# Quarter-$kT$ oxygen-pressure law for a vacancy-pinned gate

## 1. Statement and conventions

System: a model Pt/HfO$_2$ gate stack at uniform temperature $T$. A plane of oxygen sites lies in the oxide near the gate. The sites exchange oxygen with O$_2$ gas at partial pressure $p$ and electrons with the metal.

Each site is in one of two states:

- filled, with an oxide ion, written $\mathrm{O_O^{\times}}$;
- vacant, as a doubly charged vacancy $\mathrm{V_O^{\bullet\bullet}}$, its two electrons having gone to the metal.

Site charges are counted relative to the filled site: $\mathrm{O_O^{\times}}$ has charge $0$ and $\mathrm{V_O^{\bullet\bullet}}$ has charge $+2e$, with $e>0$ the elementary charge.

The exchange reaction is

$$\mathrm{O_O^{\times}} \rightleftharpoons \mathrm{V_O^{\bullet\bullet}} + 2e^-(\text{metal}) + \tfrac12\,\mathrm{O_2(gas)} .$$

Conventions:

- $k$ is Boltzmann's constant. Energies are per particle.
- $E_\text{ref}$ is the local vacuum level of the oxide at the vacancy plane: the conduction-band edge $E_C$ there plus the electron affinity $\chi$, which is taken as independent of $p$.
- $E_F$ is the Fermi level of the metal, that is, the electrochemical potential of its electrons.
- The effective work function is
$$\phi = E_\text{ref}-E_F = \chi + E_C - E_F .$$
- The oxide beyond the vacancy plane is field-free, so $\phi$ includes the whole potential step between metal and oxide.
- $x$ is the fraction of sites that are vacant. "Fixed concentration" means that $x$ has the same value at both pressures. Section 5 derives when vacancies that themselves supply the changing charge approach this condition.

**Result.** At constant $T$ and $x$,

$$\boxed{\;\phi(p_2)-\phi(p_1)=\frac{kT}{4}\,\ln\frac{p_2}{p_1}\;}$$

A higher oxygen pressure raises $\phi$: the metal Fermi level moves down relative to the oxide bands.

## 2. Route 1: counting site states in the grand canonical ensemble

**Site weights.** Set $E_\text{ref}=0$, so that $E_F=-\phi$. Let $f_O$ and $f_V$ be the free energies of a filled and a vacant site, vibrations included, at this zero of potential. A filled site holds one oxygen atom and two electrons more than a vacant one. With $\mu_O$ the chemical potential of oxygen atoms, the grand partition function of one site is

$$\xi = e^{-f_V/kT}+e^{-(f_O-\mu_O-2E_F)/kT}.$$

The sites are independent at a given mean potential. The vacant fraction is the first term divided by the sum:

$$x=\frac{1}{1+\exp\!\left[(g+\mu_O+2E_F)/kT\right]},\qquad g=f_V-f_O .$$

Take the ratio $(1-x)/x$, then its logarithm:

$$g+\mu_O+2E_F+kT\ln\frac{x}{1-x}=0 .$$

Insert $E_F=-\phi$:

$$\phi=\frac12\left[g+\mu_O+kT\ln\frac{x}{1-x}\right]. \tag{1}$$

The factor $\tfrac12$ comes from the two electrons per vacancy.

**Gas.** For $N_g$ non-interacting molecules in volume $V$,

$$Z=\frac{(V\zeta)^{N_g}}{N_g!},$$

where $\zeta(T)$ is the molecular partition function per volume, internal states included. The chemical potential is

$$\mu_{\mathrm{O_2}}=-kT\,\frac{\partial \ln Z}{\partial N_g}
=-kT\left[\ln(V\zeta)-\psi(N_g+1)\right],$$

with $\psi$ the digamma function. For large $N_g$, $\psi(N_g+1)-\ln N_g\to0$. With $pV=N_gkT$,

$$\mu_{\mathrm{O_2}}=kT\ln\frac{N_g}{V\zeta}=kT\ln\frac{p}{\zeta kT}.$$

At constant $T$ the factor $\zeta kT$ cancels from a difference:

$$\mu_{\mathrm{O_2}}(p_2)-\mu_{\mathrm{O_2}}(p_1)=kT\ln\frac{p_2}{p_1}.$$

One molecule supplies two atoms. Equilibrium therefore requires $2\mu_O=\mu_{\mathrm{O_2}}$, and

$$\mu_O(p_2)-\mu_O(p_1)=\frac{kT}{2}\ln\frac{p_2}{p_1}. \tag{2}$$

**Difference.** Write (1) at $p_1$ and at $p_2$ and subtract. The terms $g$ and $kT\ln[x/(1-x)]$ are equal at both pressures and cancel. With (2),

$$\phi(p_2)-\phi(p_1)=\frac12\cdot\frac{kT}{2}\ln\frac{p_2}{p_1}=\frac{kT}{4}\ln\frac{p_2}{p_1}.$$

**Charge-state check.** Replace $\mathrm{V_O^{\bullet\bullet}}$ by a vacancy of charge $+ze$, with $z>0$. The filled site then holds $z$ electrons more than the vacant one, and $2E_F$ becomes $zE_F$ in the weight. The same subtraction gives

$$\phi(p_2)-\phi(p_1)=\frac{kT}{2z}\ln\frac{p_2}{p_1}.$$

For $z=1$ the prefactor is $kT/2$; for $z=2$ it is $kT/4$. The number 4 is thus the count of electrons exchanged per O$_2$ molecule.

## 3. Route 2: work in a closed isothermal cycle

This route uses neither a partition function nor a formula for the site occupation.

**Apparatus.** Take two large stacks with the same $T$ and the same $x$:

- stack A is in equilibrium with O$_2$ at $p_1$ and has $\phi=\phi_1$;
- stack B is in equilibrium with O$_2$ at $p_2$ and has $\phi=\phi_2$.

An ion-conducting bridge that blocks electrons joins the two vacancy planes. A wire with a voltage source joins the two gates. The source is set so that $E_\text{ref}$ is the same in both vacancy planes. The Fermi levels then lie at

$$E_F^A=E_\text{ref}-\phi_1,\qquad E_F^B=E_\text{ref}-\phi_2 .$$

**Theorem used.** Let $W$ be the total work done on a system in a reversible cycle with one heat reservoir. The second law in Kelvin's form requires $W\ge0$. The reversed cycle requires $-W\ge0$. Hence $W=0$.

**Cycle for one O$_2$ molecule.** The stacks are so large that moving a few particles leaves $x$, $\phi_1$ and $\phi_2$ unchanged in the limit of infinite area. The volume changes of the solids are set to zero.

1. *Release at A.* Two oxide ions leave their sites as one O$_2$ molecule. Two vacancies form, and four electrons enter gate A. The gas pushes back a piston at $p_1$ and fills the volume $v_1=kT/p_1$. The work done on the system is $-p_1v_1=-kT$.

2. *Compression.* The gas goes isothermally from $v_1$ to $v_2=kT/p_2$:
$$-\int_{v_1}^{v_2}\frac{kT}{v}\,dv=kT\ln\frac{v_1}{v_2}=kT\ln\frac{p_2}{p_1}.$$

3. *Uptake at B.* A piston at $p_2$ pushes the molecule into stack B. Two vacancies are filled, and four electrons leave gate B. The work is $+p_2v_2=+kT$.

4. *Return of the ions.* Two oxide ions pass through the bridge from B to A, which moves two vacancies from A to B. The two vacancy planes agree in structure, $T$, $x$ and $E_\text{ref}$. Exchanging the labels A and B therefore leaves the transfer work unchanged. The same exchange reverses the transfer and so changes the sign of its reversible work. The work equals its own negative and is zero.

5. *Return of the electrons.* Four electrons pass through the wire from gate A to gate B. The work is
$$4\,(E_F^B-E_F^A)=4\,(\phi_1-\phi_2).$$

Steps 4 and 5 are carried out together in matched portions. The ions bring charge $-4e$ to A while the electrons take $-4e$ away from it, so both stacks stay neutral. After step 5 every site, electron and gas molecule count has its initial value, and the cycle is closed.

**Balance.**

| Step | Work done on the system |
|---|---|
| 1. Release at $p_1$ | $-kT$ |
| 2. Compression | $kT\ln(p_2/p_1)$ |
| 3. Uptake at $p_2$ | $+kT$ |
| 4. Ions, B to A | $0$ |
| 5. Electrons, A to B | $4(\phi_1-\phi_2)$ |

The sum is zero:

$$kT\ln\frac{p_2}{p_1}+4(\phi_1-\phi_2)=0
\quad\Longrightarrow\quad
\phi_2-\phi_1=\frac{kT}{4}\ln\frac{p_2}{p_1}.$$

**Sign check.** For $p_2>p_1$ the compression costs work. The electrons must return that work, so they run downhill from gate A to gate B. Hence $E_F^B<E_F^A$ and $\phi_2>\phi_1$. The voltage of gate B relative to gate A is

$$U=\frac{E_F^A-E_F^B}{e}=\frac{kT}{4e}\ln\frac{p_2}{p_1}.$$

**Gas with another equation of state.** Steps 1 to 3 add up to

$$p_2v_2-p_1v_1-\int_{v_1}^{v_2}p\,dv=\int_{p_1}^{p_2}v\,dp$$

by partial integration. The cycle then gives $\phi_2-\phi_1=\tfrac14\int_{p_1}^{p_2}v\,dp$, with $v$ the volume per molecule on the isotherm. Setting $v=kT/p$ recovers the result.

## 4. Numbers for the stack

Conditions: $T$ = 700 K, $p_1$ = 10⁻⁶ bar, $p_2$ = 1 bar.

- Thermal energy: $kT$ = 60.3 meV.
- Logarithm of the pressure ratio: 13.8.
- Rise of the effective work function: $\phi(p_2)-\phi(p_1)$ = 0.208 eV.
- Rise per decade of pressure: $(kT/4)\ln 10$ = 34.7 meV.

The law inverts to $p_2/p_1=\exp(4\,\Delta\phi/kT)$, where $\Delta\phi=\phi(p_2)-\phi(p_1)$. A rise of 0.1 eV at this temperature requires a pressure ratio of 758.

The work function of bare Pt does not enter the difference. In both routes the metal acts through the position of its Fermi level relative to the oxide.

## 5. Where the changing charge sits

Two limiting cases are treated for the charge whose change shifts $\phi$.

**Case a: another charge layer adjusts.** A layer between the metal and the vacancy plane carries the change, and $x$ stays constant. The premise of fixed concentration then holds as stated.

**Case b: the vacancies adjust.** Let the plane have $N_s$ oxygen sites per area at distance $d$ from the metal, in a medium of relative permittivity $\varepsilon_r$. The vacancy density is $N=xN_s$. The vacancies carry $+2eN$ per area, and the metal surface carries $-2eN$. The potential at the plane is higher by $2eNd/(\varepsilon_r\varepsilon_0)$, which lowers the electron level $E_\text{ref}$:

$$\phi=\phi_0-\frac{2e^2Nd}{\varepsilon_r\varepsilon_0},$$

with $\phi_0$ independent of $p$. Define

$$D=\frac{2e^2N_1d}{\varepsilon_r\varepsilon_0},\qquad r=\frac{x_2}{x_1},\qquad \Lambda=\ln\frac{p_2}{p_1}>0,$$

where the indexes 1 and 2 refer to $p_1$ and $p_2$. Electrostatics gives

$$\Delta\phi=D(1-r). \tag{3}$$

Equation (1), with its occupation term kept, gives

$$\Delta\phi=\frac{kT}{4}\Lambda+\frac{kT}{2}\ln\frac{r(1-x_1)}{1-rx_1}. \tag{4}$$

As $r$ grows, the right side of (3) falls and the right side of (4) rises. At $r=1$ they are $0$ and $kT\Lambda/4$. As $r\to0$ they tend to $D$ and $-\infty$. They therefore cross once, at some $0<r<1$. The logarithm in (4) is negative there, so

$$\Delta\phi<\frac{kT}{4}\Lambda,\qquad 0<1-r<\frac{kT\Lambda}{4D}.$$

For $D/kT\to\infty$ at fixed $x_1$ and $\Lambda$, this bound forces $r\to1$. The logarithm vanishes, and (4) becomes the quarter-$kT$ law. A large vacancy dipole thus pins the gate: a small fractional change in $N$ supplies the required step.

**Slope at $p_1$.** The derivative of the logarithm in (4) with respect to $r$ at $r=1$ is $1/(1-x_1)$. From (3), $dr=-d\phi/D$. Differentiating (4) gives

$$d\phi=\frac{kT}{4}\,d\ln p-\frac{kT}{2D(1-x_1)}\,d\phi,$$

$$\left.\frac{d\phi}{d\ln p}\right|_{p_1}=\frac{kT/4}{1+\dfrac{kT}{2D(1-x_1)}} .$$

**Model values.** Assumed parameters: $x_1$ = 0.1, $N_s$ = 10¹⁵ cm$^{-2}$, $d$ = 1 nm, $\varepsilon_r$ = 20. They give $D$ = 1.81 eV and $D/kT$ = 30.0. Solving (3) and (4) together yields the last two columns below, which belong to this model and not to a measured stack.

| $p$ (bar) | Rise from $p_1$, fixed $x$ (meV) | Rise from $p_1$, case b (meV) | $x(p)/x_1$, case b |
|---|---|---|---|
| 10⁻⁴ | 69.4 | 68.2 | 0.962 |
| 10⁻² | 139 | 136 | 0.925 |
| 1 | 208 | 204 | 0.887 |

Over the full pressure range the vacancy density in case b falls by 1.13 × 10¹³ cm$^{-2}$, and the rise is 0.981 times the fixed-$x$ value.

The rise $\phi(p)-\phi(p_1)$ is plotted against oxygen pressure for fixed $x$ and for case b with three initial vacant fractions $x_1$, at $T$ = 700 K, $p_1$ = 10⁻⁶ bar, $N_s$ = 10¹⁵ cm$^{-2}$, $d$ = 1 nm and $\varepsilon_r$ = 20. At $x_1$ = 0.1 the curve nearly follows the straight line of the quarter-$kT$ law. A smaller $x_1$ means a smaller $D$, and the curve falls further below that line as the pressure grows.

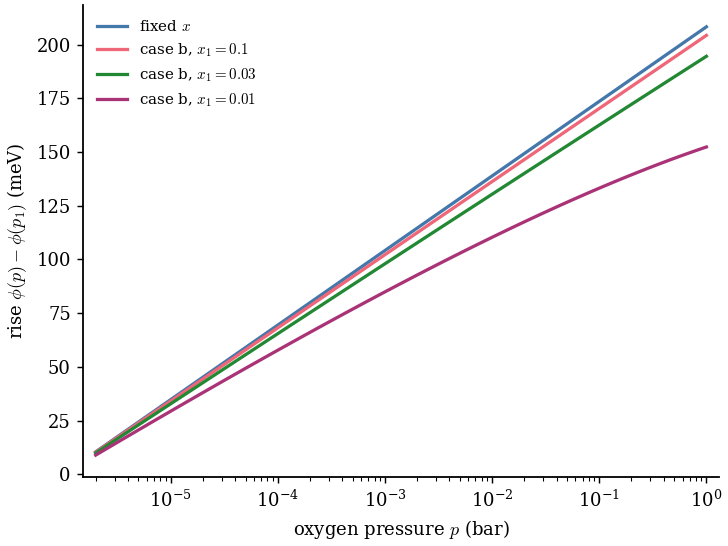

## 6. What each route assumes

**Both routes**

- $T$ is uniform and the same at both pressures.
- Oxygen and electrons are both exchanged to equilibrium.
- Each vacancy carries charge $+2e$, and its two electrons sit at the metal's Fermi level.
- $x$ is the same at both pressures, as in case a or in the limit of case b.
- The gas is ideal O$_2$.
- The gas pressure acts on the solid through oxygen exchange alone. In Route 1 this makes $g$ independent of $p$; in Route 2 it sets the volume work of the solids to zero.

**Route 1 in addition**

- The sites are equivalent and independent at a given mean potential. This gives the occupation term $kT\ln[x/(1-x)]$.
- The number of gas molecules is large, so that $\psi(N_g+1)$ may be replaced by $\ln N_g$.

In return, (1) holds at any $x$ between 0 and 1 and yields the correction of case b.

**Route 2 in addition**

- Every step can be run reversibly, and the second law holds in Kelvin's form.
- The stacks are large enough that one molecule changes neither $x$ nor $\phi$.
- The two vacancy planes agree in structure, $T$, $x$ and $E_\text{ref}$, so that ion transfer between them costs no work.

In return, no occupation formula is needed. The vacancies may interact, provided that they do so identically in both planes. The cycle gives the difference in $\phi$ at equal $x$; it does not give $\phi$ itself or its dependence on $x$.